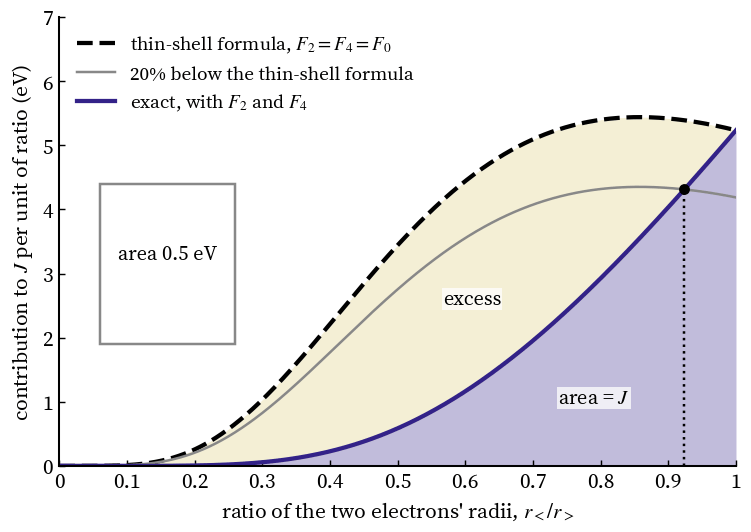

The figure splits the exchange integral $J$ of two $t_{2g}$ electrons by the ratio of their distances from the nucleus, $r_</r_>$. Areas are energies. The orbitals share a model radial function, $r^2e^{-\zeta r}$ with $\zeta=4$ bohr⁻¹, and the repulsion is unscreened, so this $J$ is not a Hubbard parameter for a material.

**1. Compare heights.** The Slater integrals $F_k$ weight each pair by $(r_</r_>)^k$. The thin-shell formula sets this factor to 1, which is exact only at the right edge, where the dashed and dark blue curves meet. At a ratio of 0.3, compare their heights: almost the whole dashed value is error.

**2. Find the range.** Choose a tolerance, here 20%. The dark blue curve stays above the grey one from the dot to the right edge, so the formula is good enough for ratios from about 0.92 to 1.

**3. Weigh the range.** Read the dark blue heights at both ends of that strip, average them and multiply by the width, 0.08. You get about 0.4 eV, under a third of $J=1.35$ eV. For the whole orbital the formula therefore fails, as the yellow area confirms.

**4. Transfer it.** Another shared radial function changes the areas, but the 0.92 limit stays: at each ratio, the factors $(r_</r_>)^k$ alone fix the relative error.